\section*{Polarisability of a linear rotor: find the lost factor}

\subsection*{The model and the question}

A cold beam of a model hydrogen-halide process gas has the rotational temperature $T=$ 15 K. Each molecule is a rigid linear rotor with two different nuclei, moment of inertia $I$ and permanent dipole moment $\mu$. The rotational constant is used in energy units, $B=\hbar^2/2I$, with the assumed value 1.3 meV. The dipole moment is $\mu=ed$, with an assumed length $d=$ 0.2 \AA. What is the orientational polarisability $\alpha$ per molecule?

A static field $\mathcal{E}$ along $z$ acts on each molecule, and the rotational states stay in thermal equilibrium at $T$. The polarisability is defined by $\langle\mu\cos\theta\rangle=\alpha\mathcal{E}$ to first order in $\mathcal{E}$. Without the field,
\begin{equation}
W_J=BJ(J+1),\qquad Z=\sum_{J=0}^{\infty}(2J+1)e^{-W_J/kT}.
\label{eq:levels}
\end{equation}
The nuclear-spin factor is the same for every $J$ and cancels from the populations.

The field term $-\mu\mathcal{E}\cos\theta$ conserves $M$ and couples $J$ to $J\pm1$. The squared matrix element between $J$ and $J+1$, and its sum over $M$, are
\begin{equation}
c_{J,M}^2=\frac{(J+1)^2-M^2}{(2J+1)(2J+3)},\qquad
\sum_{M=-J}^{J}c_{J,M}^2=\frac{J+1}{3}.
\label{eq:elements}
\end{equation}
There is no diagonal element, so the first-order shift is zero. The second-order shift is
\begin{equation}
\Delta W_{J,M}=\mu^2\mathcal{E}^2\left[-\frac{c_{J,M}^2}{W_{J+1}-W_J}+\frac{c_{J-1,M}^2}{W_J-W_{J-1}}\right],
\label{eq:shift}
\end{equation}
where the second term is absent for $J=0$. Since $\langle\mu\cos\theta\rangle=-\partial F/\partial\mathcal{E}$, with $F$ the free energy per molecule, expansion of $F$ to order $\mathcal{E}^2$ gives
\begin{equation}
\alpha=-\frac{2}{\mathcal{E}^2Z}\sum_{J}e^{-W_J/kT}\sum_{M}\Delta W_{J,M}.
\label{eq:alpha}
\end{equation}

\textbf{Predict.} The upper neighbour pushes a level down and the lower neighbour pushes it up. Which levels still contribute after the sum over $M$? Write down your guess, then test it below.

\subsection*{A wrong attempt: its answer is false}

\emph{This attempt contains one deliberate error. Look for it as you read.}

``The constant $B$ is the spacing between $J=0$ and $J=1$, and the spacings grow in proportion to $J+1$. Hence
\begin{equation}
W_{J+1}-W_J=B(J+1).
\label{eq:wrongline}
\end{equation}
With the sum in (\ref{eq:elements}), the total shift of a level with $J>0$ is
\begin{equation}
\sum_M\Delta W_{J,M}=\mu^2\mathcal{E}^2\left[-\frac{1}{3B}+\frac{1}{3B}\right]=0.
\end{equation}
For $J=0$ the first term stands alone and gives $-\mu^2\mathcal{E}^2/3B$. Equation (\ref{eq:alpha}) then yields
\begin{equation}
\alpha_{\mathrm{wrong}}=\frac{2\mu^2}{3BZ}.
\label{eq:wronganswer}
\end{equation}
For the beam, $\alpha_{\mathrm{wrong}}/4\pi\varepsilon_0=$ 209 \AA$^3$.''

\subsection*{The symptom}

\textbf{Predict.} What must $\alpha$ become when $kT$ is much larger than $B$?

The rotor then becomes classical. Integration over the angular momenta leaves the isotropic weight $\sin\theta\,d\theta$ times the Boltzmann factor of the field energy. To first order in the field,
\begin{equation}
\alpha_{\mathrm{cl}}=\frac{\mu^2\langle\cos^2\theta\rangle}{kT}=\frac{\mu^2}{3kT}.
\label{eq:classical}
\end{equation}
In the same limit the sum for $Z$ becomes an integral. With $t=J(J+1)$,
\begin{equation}
Z\to\int_0^\infty e^{-Bt/kT}\,dt=\frac{kT}{B}.
\end{equation}
Equation (\ref{eq:wronganswer}) therefore tends to $2\mu^2/3kT$, twice the classical value. A factor of 2 has gone astray.

\subsection*{The faulty line}

\textbf{Predict.} The cancellation for $J>0$ survived the error. Which kind of mistake leaves that cancellation intact but doubles the answer?

A common factor in all energy denominators does so. The faulty line is (\ref{eq:wrongline}). It contradicts (\ref{eq:levels}), from which
\begin{equation}
W_{J+1}-W_J=B(J+1)\left[(J+2)-J\right]=2B(J+1).
\label{eq:spacing}
\end{equation}
The spacing between $J=0$ and $J=1$ is $2B$, here 2.60 meV.

\subsection*{The mended derivation}

Put (\ref{eq:spacing}) and the sum in (\ref{eq:elements}) into (\ref{eq:shift}). For $J>0$,
\begin{equation}
\sum_M\Delta W_{J,M}=\mu^2\mathcal{E}^2\left[-\frac{J+1}{3}\,\frac{1}{2B(J+1)}+\frac{J}{3}\,\frac{1}{2BJ}\right]=0.
\end{equation}

\textbf{Predict.} Does each state with $J=1$ have zero shift, or does the sum alone vanish?

The sum alone vanishes. Equation (\ref{eq:shift}) gives $+\mu^2\mathcal{E}^2/10B$ for $M=0$ and $-\mu^2\mathcal{E}^2/20B$ for each of $M=\pm1$.

The level $J=0$ has no lower neighbour, so its shift is $-\mu^2\mathcal{E}^2/6B$. Equation (\ref{eq:alpha}) becomes
\begin{equation}
\boxed{\alpha=\frac{\mu^2}{3BZ}}
\label{eq:result}
\end{equation}
This is the ground-state polarisability $\mu^2/3B$ times the ground-state population $1/Z$. As $T\to0$, $Z\to1$ and $\alpha\to\mu^2/3B$.

\textbf{Predict.} On cooling from high temperature, does $\alpha$ first fall below the classical law or rise above it?

Set $x=B/kT$ and $f(J)=(2J+1)e^{-xJ(J+1)}$. The Euler--Maclaurin formula needs
\begin{equation}
f(0)=1,\quad f'(0)=2-x,\quad f'''(0)=-12x+12x^2-x^3,
\end{equation}
while the higher odd derivatives at $J=0$ are of order $x^2$ or smaller. Hence, as $x\to0$,
\begin{equation}
Z=\frac1x+\frac{f(0)}2-\frac{f'(0)}{12}+\frac{f'''(0)}{720}+O(x^2)
=\frac1x\left[1+\frac x3+\frac{x^2}{15}+O(x^3)\right].
\end{equation}
Inversion gives
\begin{equation}
\alpha=\frac{\mu^2}{3kT}\left[1-\frac{B}{3kT}+\frac{2}{45}\left(\frac{B}{kT}\right)^2+O\!\left(\frac{B^3}{(kT)^3}\right)\right].
\label{eq:series}
\end{equation}
The first correction is negative, so $\alpha$ falls below the classical law. The leading term now agrees with (\ref{eq:classical}), and the symptom is gone.

The correct polarisability stays below the classical law and approaches it on warming, whereas the wrong one climbs towards twice that law. Both are plotted against temperature as ratios to $\alpha_{\mathrm{cl}}$, with $B$ fixed at 1.3 meV; the dipole moment cancels from the ratios. The vertical line marks the beam temperature, 15 K.

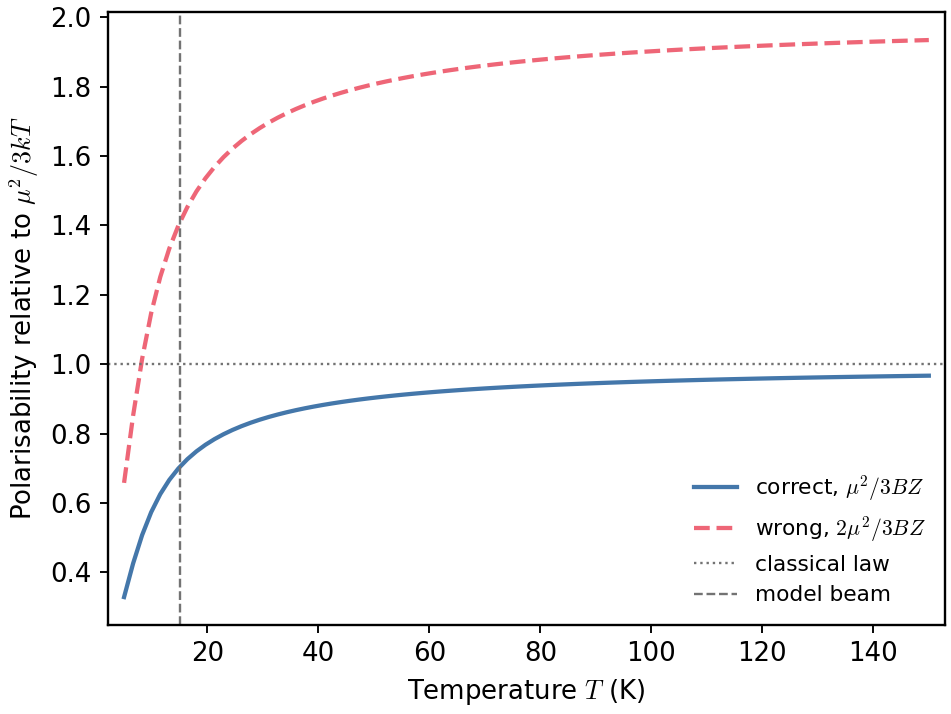

\subsection*{The size of the error in the cold beam}

For the model beam, $B/kT=$ 1.01 and $Z=$ 1.41, so a fraction 0.708 of the molecules is in $J=0$. The polarisability volumes $\alpha/4\pi\varepsilon_0$ are:

\begin{center}
\begin{tabular}{lc}
Expression & Value (\AA$^3$)\\
\hline
Correct, $\mu^2/3BZ$ & 104\\
Wrong, $2\mu^2/3BZ$ & 209\\
Classical, $\mu^2/3kT$ & 149\\
Series (\ref{eq:series}) through $(B/kT)^2$ & 105
\end{tabular}
\end{center}

The slip adds 104 \AA$^3$, an error of 100\% of the correct value. It also reverses the sign of the quantum correction: the wrong result lies above the classical value, the correct one below it.

\textbf{Last check.} Suppose you are given the spacing $\Delta$ between $J=0$ and $J=1$ instead of $B$. What does (\ref{eq:result}) become?

Substitute $B=\Delta/2$ in both places where it occurs:
\begin{equation}
\alpha=\frac{2\mu^2}{3\Delta Z},\qquad
Z=\sum_{J=0}^{\infty}(2J+1)e^{-\Delta J(J+1)/2kT}.
\end{equation}
The factor 2 of the wrong attempt belongs with $\Delta$ in the denominator, not with $B$.